# Residual electrons in a buffer compensated by a deep acceptor

I count electron energies upward and densities per unit volume. $E_c$ and $E_v$ are the band edges, $E_F$ is the Fermi level, $T$ the absolute temperature and $k$ the Boltzmann constant. The layer is uniform and in thermal equilibrium. It holds $N_D$ shallow donors, which I take as fully ionised, and $N_T$ deep acceptors. Each acceptor is either neutral or singly negative, and the acceptors do not interact. Both bands are nondegenerate.

## Problem 1: filling of the deep acceptor

The neutral acceptor has $g_0$ states of equal energy. The negative one has $g_-$ states, higher by $E_T$, the energy of the added electron. Express the negative fraction $f$ through the electron density $n$, for an isotropic parabolic conduction band of effective mass $m_n$.

**Solution.** I give the neutral states the statistical weight $g_0$. The negative states then have the weight $g_-e^{(E_F-E_T)/kT}$, because one electron has been taken from a reservoir at $E_F$. The negative fraction is its weight divided by the sum:

$$f=\frac{g_-e^{(E_F-E_T)/kT}}{g_0+g_-e^{(E_F-E_T)/kT}}=\frac{1}{1+g\,e^{(E_T-E_F)/kT}},\qquad g=\frac{g_0}{g_-}.$$

For the band I integrate the density of states, spin included, with the Boltzmann factor. With $\varepsilon=E-E_c$,

$$n=e^{-(E_c-E_F)/kT}\int_0^\infty\frac{(2m_n)^{3/2}}{2\pi^2\hbar^3}\sqrt{\varepsilon}\,e^{-\varepsilon/kT}\,d\varepsilon=N_c\,e^{-(E_c-E_F)/kT},$$

$$N_c=2\left(\frac{m_nkT}{2\pi\hbar^2}\right)^{3/2}.$$

This gives $e^{-E_F/kT}=(N_c/n)\,e^{-E_c/kT}$, which I insert into $f$:

$$f=\frac{n}{n+n_1},\qquad n_1=g\,N_c\,e^{-(E_c-E_T)/kT}.$$

At $n=n_1$ half of the acceptors are negative. The Fermi level then stands at $E_T+kT\ln g$, which coincides with $E_T$ if $g=1$. So $n_1$ is the electron density at half filling, and it contains the degeneracy ratio.

## Problem 2: the charge balance without free carriers

Let $N_T>N_D$. Find $n$ and $E_F$ when the free carriers are left out of the charge balance.

**Solution.** With $p$ for the hole density, neutrality reads

$$n+N_Tf=N_D+p.$$

I drop $n$ and $p$ here, but keep $n$ inside $f$, where it stands for the position of the Fermi level. What remains is $N_Tf=N_D$: every donor electron sits on an acceptor. Then

$$\frac{n}{n+n_1}=\frac{N_D}{N_T}\quad\Rightarrow\quad n\,(N_T-N_D)=n_1N_D,$$

and the density in this approximation, which I call $n_0$, is

$$\boxed{\,n_0=n_1\,\frac{N_D}{N_T-N_D}\,}$$

The numerator counts the filled acceptors and the denominator the empty ones. Their ratio sets $n_0/n_1$. The Fermi level follows from $n_0=N_c\,e^{-(E_c-E_F)/kT}$:

$$E_F=E_T+kT\ln\frac{g\,N_D}{N_T-N_D}.$$

It lies above $E_T$ if $gN_D>N_T-N_D$, and below it if the inequality is reversed.

It is useful to write the relative excess of acceptors as $\delta=(N_T-N_D)/N_D$. Then $n_0=n_1/\delta$. At fixed temperature and fixed $\delta$, the absolute doping level has dropped out.

## Problem 3: putting the electrons back

Keep $n$ in the charge balance, still without holes. Bound the error of $n_0$, and find the density at $N_T=N_D$, where $n_0$ diverges.

**Solution.** I multiply $n+N_Tn/(n+n_1)=N_D$ by $n+n_1$ and collect terms:

$$n^2+(n_1+N_T-N_D)\,n-n_1N_D=0.$$

The product of the two roots is $-n_1N_D$, so one root is positive. With $b=n_1+N_T-N_D$ it is

$$n_q=\frac{-b+\sqrt{b^2+4n_1N_D}}{2}=\frac{2n_1N_D}{b+\sqrt{b^2+4n_1N_D}}.$$

The second form avoids the subtraction of nearly equal numbers when $4n_1N_D\ll b^2$.

For the error at $N_T>N_D$ I replace $n_1N_D$ in the quadratic equation by $n_0(N_T-N_D)$ and divide by $n_q(N_T-N_D)$:

$$\frac{n_0-n_q}{n_q}=\frac{n_q+n_1}{N_T-N_D}.$$

The right side is positive, so $n_q<n_0$. Replacing $n_q$ by $n_0$ on the right therefore gives an upper bound:

$$0<\frac{n_0-n_q}{n_q}<\eta,\qquad \eta=\frac{n_0+n_1}{N_T-N_D}=\frac{n_1N_T}{(N_T-N_D)^2}=\frac{n_1}{N_D}\,\frac{1+\delta}{\delta^2}.$$

This turns "free carriers negligible" into a number. The excess enters squared in the denominator, so a small excess needs a small $n_1/N_D$.

I can also ask which excess keeps the bound at a chosen tolerance $\tau$. With $\kappa=n_1/N_D$, the condition $\eta=\tau$ is $\tau\delta^2-\kappa\delta-\kappa=0$, and its positive root is

$$\delta_\tau=\frac{\kappa+\sqrt{\kappa^2+4\kappa\tau}}{2\tau}.$$

Since $\eta$ falls as $\delta$ grows at fixed $\kappa$, each $\delta>\delta_\tau$ gives $\eta<\tau$.

At $N_T=N_D$ the quadratic equation becomes $n^2=n_1(N_D-n)$, with the finite solution

$$n_q=\frac{-n_1+\sqrt{n_1^2+4n_1N_D}}{2}<\sqrt{n_1N_D}.$$

## Problem 4: putting the holes back

Show how far holes can move the solution. Use $np=n_i^2$ with $n_i^2=N_cN_v\,e^{-E_g/kT}$, where $E_g=E_c-E_v$ and $N_v$ is built like $N_c$ from an effective hole mass $m_p$.

**Solution.** I define the imbalance

$$F(n)=n-\frac{n_i^2}{n}+\frac{N_Tn}{n+n_1}-N_D.$$

The full solution satisfies $F(n)=0$. The slope is

$$F'(n)=1+\frac{n_i^2}{n^2}+\frac{N_Tn_1}{(n+n_1)^2}>1,$$

so there is a single positive solution: $F$ rises from $-\infty$ at $n\to0$ to $+\infty$ at $n\to\infty$.

At $n_q$ all terms except the hole term cancel, hence $F(n_q)=-n_i^2/n_q<0$. The solution lies above $n_q$. By the mean value theorem the distance is smaller than $n_i^2/n_q$, because the slope exceeds 1:

$$n_q<n<n_q+\frac{n_i^2}{n_q}.$$

At $n_0$ the donor and acceptor terms cancel instead, which leaves $F(n_0)=n_0-n_i^2/n_0$. This is positive if $n_0>n_i$. In that case $n_q<n<n_0$, and the bound $\eta$ of Problem 3 also covers the solution with holes:

$$0<\frac{n_0-n}{n}<\eta\qquad(N_T>N_D,\ n_0>n_i).$$

## Problem 5: what a small excess costs in control

At fixed temperature, find the response of $n_0$ to small relative changes of either doping. Then treat a finite relative rise $\epsilon$ of the donors, with $\epsilon<\delta$, and separately a finite rise $\epsilon$ of the acceptors.

**Solution.** From $\ln n_0=\ln n_1+\ln N_D-\ln(N_T-N_D)$,

$$\frac{\partial\ln n_0}{\partial\ln N_D}=1+\frac{N_D}{N_T-N_D}=\frac{N_T}{N_T-N_D}=\frac{1+\delta}{\delta},$$

$$\frac{\partial\ln n_0}{\partial\ln N_T}=-\frac{N_T}{N_T-N_D}=-\frac{1+\delta}{\delta}.$$

The two responses are equal and opposite. A common relative change of both densities therefore leaves $n_0$ where it was.

For a finite donor rise, the filled acceptors number $(1+\epsilon)N_D$ and the empty ones $(\delta-\epsilon)N_D$. So $n_0$ is multiplied by

$$\frac{(1+\epsilon)\,\delta}{\delta-\epsilon}.$$

For a finite acceptor rise, the empty ones number $[(1+\delta)(1+\epsilon)-1]N_D$, and the factor is

$$\frac{\delta}{\delta+\epsilon+\delta\epsilon}.$$

The first factor diverges as $\epsilon\to\delta$. There I must return to $n_q$.

## Problem 6: iron-doped GaN with a small excess of iron

A GaN buffer at 300 K contains 10¹⁷ $\mathrm{cm^{-3}}$ shallow donors, and its iron density lies 10 percent above that. Find the residual electron density and the Fermi level. Check the neglected free carriers, and see what happens when the doping drifts by 5 percent or the excess is lost.

**Solution.** I model iron as the two-state acceptor of Problem 1. The assumed parameters are:

- level depth $E_c-E_T$ = 0.6 eV;
- degeneracies $g_0$ = 6 and $g_-$ = 10;
- effective masses $m_n$ = 0.2 and $m_p$ = 1.5 free-electron masses.

The band gap is the compiled value for wurtzite GaN at 300 K, 3.44 eV (Wing 2021). The densities below are those of this model.

**Half-filling density.** The degeneracy ratio is $g$ = 0.600, and the band gives $N_c$ = 2.24 × 10¹⁸ $\mathrm{cm^{-3}}$. Hence $n_1$ = 1.12 × 10⁸ $\mathrm{cm^{-3}}$.

**Residual density.** The filled acceptors outnumber the empty ones by the factor $1/\delta$ = 10. The result is

$n_0=n_1/\delta$ = **1.12 × 10⁹ $\mathrm{cm^{-3}}$**.

The fraction of iron that is negative is $N_D/N_T$ = 0.909.

**Fermi level.** It stands 46.3 meV above $E_T$, which is 0.554 eV below the conduction band edge. Setting $E_F=E_T$ would have given 1.87 × 10⁸ $\mathrm{cm^{-3}}$, too low by the factor $g/\delta$ = 6.

**Neglected carriers.** The bound on the relative error is $\eta$ = 1.23 × 10⁻⁷. For a tolerance of 1 percent, the excess could shrink to $\delta_\tau$ = 0.0335 percent at the same donor density. Holes shift $n_q$ by a relative amount below $n_i^2/n_q^2$ = 1.34 × 10⁻³⁸. Since $n_0>n_i$, the bound $\eta$ includes them.

How small can the excess of iron become before $n_0$ fails? The plot shows $n_0$ and $n_q$ against $\delta$ at 300 K, with $N_D$ held at 10¹⁷ $\mathrm{cm^{-3}}$ and the level parameters unchanged; the vertical line marks $\delta_\tau$ for the tolerance of 1 percent. To the right of this line the curves practically coincide, while far to its left $n_0$ keeps rising as $1/\delta$ and $n_q$ levels off near $\sqrt{n_1N_D}$ = 3.35 × 10¹² $\mathrm{cm^{-3}}$.

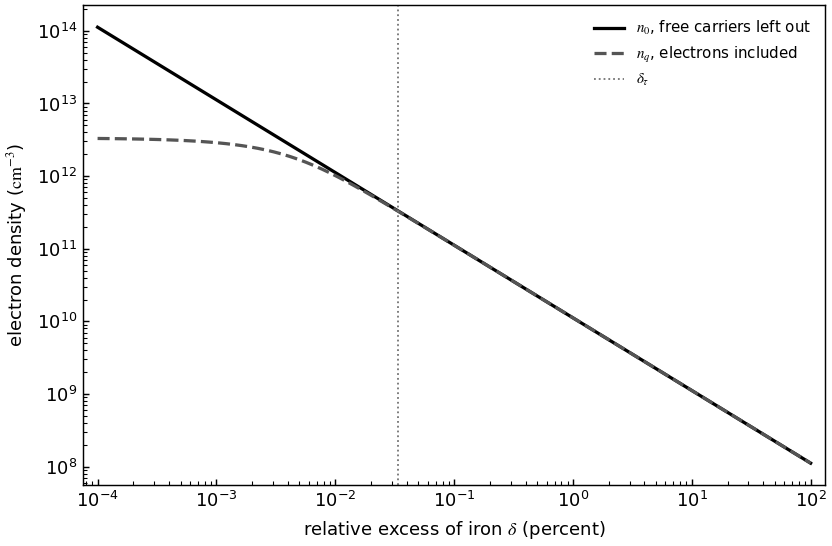

**Nondegeneracy.** For $x=(E-E_F)/kT>0$, the Fermi occupation $1/(1+e^x)$ lies between $e^{-x}(1-e^{-x})$ and $e^{-x}$. In the conduction band $e^{-x}$ is at most $n_0/N_c$, so this ratio bounds the relative error of the Boltzmann form. Here it is 5.00 × 10⁻¹⁰.

**Drift of the doping.** The logarithmic response to either density has the magnitude $(1+\delta)/\delta$ = 11. For finite changes I evaluate $n_q$, with the temperature and the level parameters held fixed:

| Case | $N_D$ ($\mathrm{cm^{-3}}$) | $N_T$ ($\mathrm{cm^{-3}}$) | $n_q$ ($\mathrm{cm^{-3}}$) | $E_c-E_F$ (eV) |
|---|---|---|---|---|
| As specified | 10¹⁷ | 1.10 × 10¹⁷ | 1.12 × 10⁹ | 0.554 |
| Donors up by 5 percent | 1.05 × 10¹⁷ | 1.10 × 10¹⁷ | 2.35 × 10⁹ | 0.534 |
| Iron up by 5 percent | 10¹⁷ | 1.16 × 10¹⁷ | 7.23 × 10⁸ | 0.565 |
| Donors raised to $N_D=N_T$ | 1.10 × 10¹⁷ | 1.10 × 10¹⁷ | 3.51 × 10¹² | 0.346 |

The donor rise multiplies the electron density by 2.10, while the equal relative rise of iron multiplies it by 0.645. If the donors use up the whole excess, the density grows by the factor 3130. The added donors, 10 percent of the original number, have then removed the reserve of empty acceptors that held the Fermi level near $E_T$.

**Dependence on the assumed level.** With the other parameters fixed, $n_0$ is proportional to $e^{-(E_c-E_T)/kT}$. Making the level 0.05 eV shallower multiplies $n_0$ by 6.92. The ratio $n_0/n_1$ = 10 does not depend on that depth: the excess of iron fixes it.